# Base width at which the first misfit dislocation pays

**The statement and its premises.** An island of fixed shape and base width $L$ has biaxial modulus $M$ and misfit $e>0$, with compression counted positive. Suppose that it stores $kMe^2L^3$ when coherent, and that a dislocation with Burgers vector of length $b$ lowers the misfit to $e-b/L$ at the line energy $Kb^2L\ln(L/b)$. Here $k$ and $K$ are positive constants and $L>b$. Surface and interface energies are taken equal in both states, and "pays" means that the dislocated state has the lower energy. With $\kappa=K/(kM)$ the difference is

$$\Delta E=kML^3\left[\left(e-\frac bL\right)^2-e^2\right]+Kb^2L\ln\frac Lb=kMb^2L\left[1+\kappa\ln\frac Lb-\frac{2eL}{b}\right].\tag{1}$$

It vanishes at

$$L_c=\frac{b}{2e}\left(1+\frac{K}{kM}\ln\frac{L_c}{b}\right).\tag{2}$$

**Which root is meant.** Put $\ell=L/b$ and write the last bracket of (1) as $g(\ell)=c+\kappa\ln\ell-2e\ell$, where $c=1$ for now. Assume $2e<c$. The function $g$ is concave, is positive at $\ell=1$, and tends to $-\infty$ both as $\ell\to0$ and as $\ell\to\infty$. It therefore has one root below 1, outside the premises, and one above 1, beyond which the dislocation pays. Substituting $w=-2e\ell/\kappa$ turns $g=0$ into $w\exp w=-(2e/\kappa)\exp(-c/\kappa)$. The larger root belongs to the lower branch $W_{-1}$ of the Lambert function:

$$L(c)=-\frac{\kappa b}{2e}\,W_{-1}\!\left(-\frac{2e}{\kappa}\exp\left(-\frac c\kappa\right)\right),\qquad L_c=L(1).\tag{3}$$

Raising $c$ or $\kappa$ raises $g$ for $\ell>1$, so this width increases with both.

**An island with two modes.** To obtain $k$, replace a Ge dome on Si(001) by a linearly elastic cubic crystal block with a square base $L\times L$ and height $h=\rho L$, bonded to a rigid substrate. The coordinates $x_1,x_2$ run from the centre of the base along its edges, chosen as $[110]$ and $[1\bar10]$, and $z$ runs along $[001]$. Let the base impose misfits $f_1,f_2$ in the two directions. Allow one relaxation amplitude per direction, with displacements measured from the unstrained crystal:

$$u_i=x_i\left(-f_i+a_i\frac zh\right),\qquad i=1,2.$$

The normal strains are $\varepsilon_i=-f_i+a_iz/h$ and the engineering shear strains are $\gamma_{iz}=a_ix_i/h$. Relaxing the top thus costs shear near the side walls.

The vertical displacement is taken to depend on $z$ alone. Minimising over it gives $\varepsilon_z=-(C_{12}/C_{11})(\varepsilon_1+\varepsilon_2)$. For any pair of quantities write $s$ for half the sum and $d$ for half the difference, as in $\varepsilon_{s,d}=(\varepsilon_1\pm\varepsilon_2)/2$. The energy density is then

$$U=M\varepsilon_s^2+2G\varepsilon_d^2+\frac G2\left(\gamma_{1z}^2+\gamma_{2z}^2\right),\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\quad G=C_{44}.$$

**Where $k$ comes from.** Over the block, $z/h$ averages to $1/2$, $(z/h)^2$ to $1/3$ and $(x_i/h)^2$ to $1/(12\rho^2)$. The two modes separate, and the energy is $\rho L^3[\phi_M(f_s,a_s)+\phi_{2G}(f_d,a_d)]$ with

$$\phi_N(f,a)=N\left(f^2-fa+\frac{a^2}{3}\right)+\frac{Ga^2}{12\rho^2}.$$

Each quadratic has its minimum at $a=6N\rho^2f/(G+4N\rho^2)$, where

$$\phi_N=NR_Nf^2,\qquad R_N=\frac{G+N\rho^2}{G+4N\rho^2}.$$

The relaxed block stores

$$E_{\rm el}=kML^3\left(f_s^2+\eta f_d^2\right),\qquad k=\rho R_M,\qquad \eta=\frac{2GR_{2G}}{MR_M}.\tag{4}$$

A coherent block has $f_1=f_2=e$ and stores $kMe^2L^3$, as the statement supposes. The constant $k$ is the volume factor $\rho$ times the fraction $R_M$ of the energy that remains after relaxation.

**Where $b/L$ and $K$ come from.** Place at most one edge dislocation per direction in the interface, with length $L$ and with its Burgers vector in the interface plane. A line with Burgers vector along $x_i$ takes up a length $b$ of the mismatch $eL$ in that direction. The model spreads this relief evenly over the base:

$$f_i=e-n_i\frac bL,\qquad n_i=0\text{ or }1.$$

As a separate premise, each line is given the energy of a straight Volterra edge dislocation in an unbounded isotropic medium of shear modulus $\mu$ and Poisson ratio $\nu$, counted between the radii $b$ and $L$. The model adds no core energy and no interaction term beyond those in (4). The shear stress on the slip plane at distance $r$ is $\mu b/[2\pi(1-\nu)r]$, so the work of building up the slip is

$$\frac{bL}{2}\int_b^L\frac{\mu b\,dr}{2\pi(1-\nu)r}=K_1b^2L\ln\frac Lb,\qquad K_1=\frac{\mu}{4\pi(1-\nu)}.$$

**How many dislocations the statement counts.** The model has four states $(n_1,n_2)$. With $n=n_1+n_2$, the misfits are $f_s=e-nb/(2L)$ and $f_d=-(n_1-n_2)b/(2L)$. Set $K=2K_1$. For $n>0$, equation (4) and the line energies give

$$E_{n_1n_2}-E_{00}=\frac n2\,kMb^2L\left[c+\kappa\ln\frac Lb-\frac{2eL}{b}\right],\qquad c=\frac{n^2+\eta(n_1-n_2)^2}{2n}.\tag{5}$$

For the crossed pair $(1,1)$, $c=1$ and (5) is identical to (1). When $M$ is the biaxial modulus and the whole misfit drops to $e-b/L$, the "dislocation" of the statement is therefore one line in each direction, and $K$ counts both.

**The first single line.** For $(1,0)$ or $(0,1)$ the constant is $c_1=(1+\eta)/2$, and the line pays beyond $L_1=L(c_1)$:

$$L_1=\frac{b}{2e}\left(\frac{1+\eta}{2}+\frac{2K_1}{kM}\ln\frac{L_1}{b}\right).\tag{6}$$

This is again (2), with the replacements $e\to e/c_1$, $k\to kc_1/2$ and $K\to K_1$. Subtracting the two cases of (5) shows that adding the second line pays beyond $L_2=L(c_2)$, where $c_2=2-c_1=(3-\eta)/2$.

For $\eta<1$ we have $c_1<1<c_2$, hence $L_1<L_c<L_2$, and a single line is the lowest state between $L_1$ and $L_2$. For $\eta=1$ the energy (4) is proportional to $f_1^2+f_2^2$. The two directions are then independent, and all three widths coincide with (2).

**Numbers for the block.** The compiled stiffnesses of Ge (Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa, which give $M$ = 141 GPa. The assumed parameters are $\rho$ = 0.2, $e$ = 0.04 and $b$ = 0.4 nm, so the results below are the model's. The isotropic medium is assumed to have the Voigt averages of the same stiffnesses:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad\lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad\nu=\frac{\lambda}{2(\lambda+\mu)}.$$

These give $\mu$ = 56.4 GPa, $\nu$ = 0.199 and $K$ = 11.2 GPa. The block has $R_M$ = 0.811, $k$ = 0.162 and $\eta$ = 0.957, so that $\kappa$ = 0.489 and $c_1$ = 0.979. The table includes two smaller assumed misfits, with all other parameters unchanged. Its second column is the value of (2) without line energy.

| Misfit $e$ | $b/(2e)$ (nm) | First line, $L_1$ (nm) | Statement, $L_c$ (nm) | Second line, $L_2$ (nm) |
|---|---|---|---|---|
| 0.04 | 5.0 | 13.5 | 13.6 | 13.8 |
| 0.02 | 10.0 | 31.1 | 31.3 | 31.6 |
| 0.01 | 20.0 | 70.1 | 70.6 | 71.1 |

In the first row the single line pays at a width 0.96 % below $L_c$. At $L_c$ the coherent block stores 580 eV. The block with the crossed pair holds the same total, as 41 eV of misfit energy and 539 eV of line energy.

**What is left at the threshold.** Write $\Lambda=\kappa\ln(L_c/b)$, so that (2) reads $b/L_c=2e/(1+\Lambda)$. The misfit remaining in the dislocated state is

$$e-\frac{b}{L_c}=e\,\frac{\Lambda-1}{\Lambda+1}.$$

For $\Lambda<1$ the pair pays even though it reverses the sign of the strain. The first row has $\Lambda$ = 1.73, and the base stays compressed with a misfit of 0.0107.

**The width does not scale as $1/e$.** Differentiating (2) at fixed $\kappa$ and $b$ gives

$$\frac{d\ln L_c}{d\ln e}=-\frac{1+\Lambda}{1+\Lambda-\kappa}.$$

The denominator is positive because $g$ falls through its larger root. Hence $L_c$ grows faster than $1/e$ as the misfit decreases. In the first row the exponent is −1.22.

The misfit $e$ is varied in the plot of $L_c$, on logarithmic axes, with $\kappa$ = 0.489 and $b$ = 0.4 nm held fixed. The line energy lifts $L_c$ above $b/(2e)$ by the factor $1+\Lambda$, which grows from 2.73 at $e$ = 0.04 to 3.53 at $e$ = 0.01. Towards smaller misfits, $L_c$ therefore rises above the $1/e$ law drawn through the first row of the table.

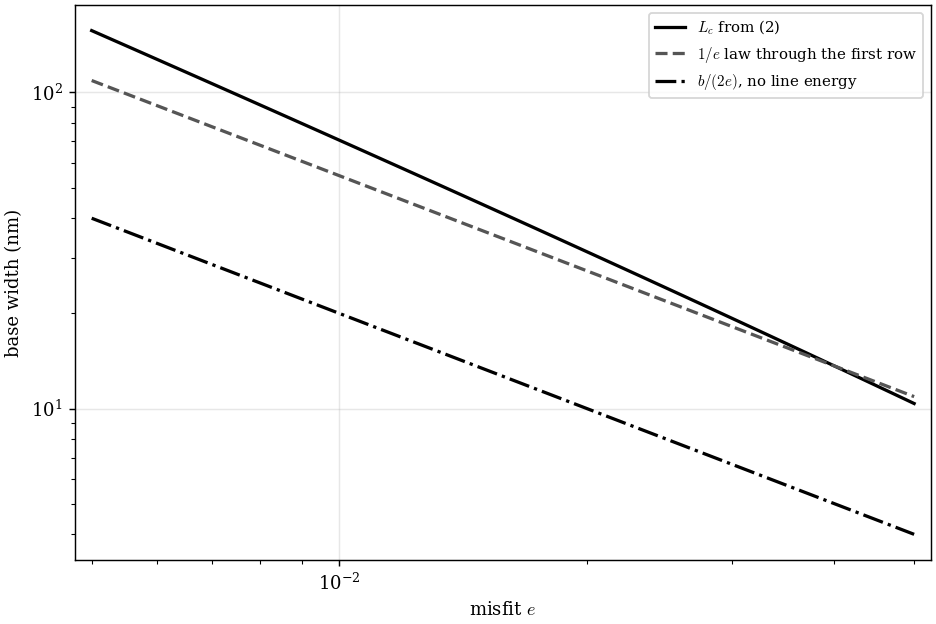

**What the restriction to two modes does.** Linear elasticity contains no length, so the same block on the rigid substrate, with unrestricted displacements and $f_1=f_2=f$, also stores an energy of the form $kMf^2L^3$. Restricting the displacements cannot lower the minimum, so the $k$ of (4) is an upper bound on the unrestricted one. A smaller $k$ means a larger $\kappa$ and, by (3), a larger width. For the same line energy, the two-mode $L_c$ is therefore a lower bound on that of the fully relaxed block.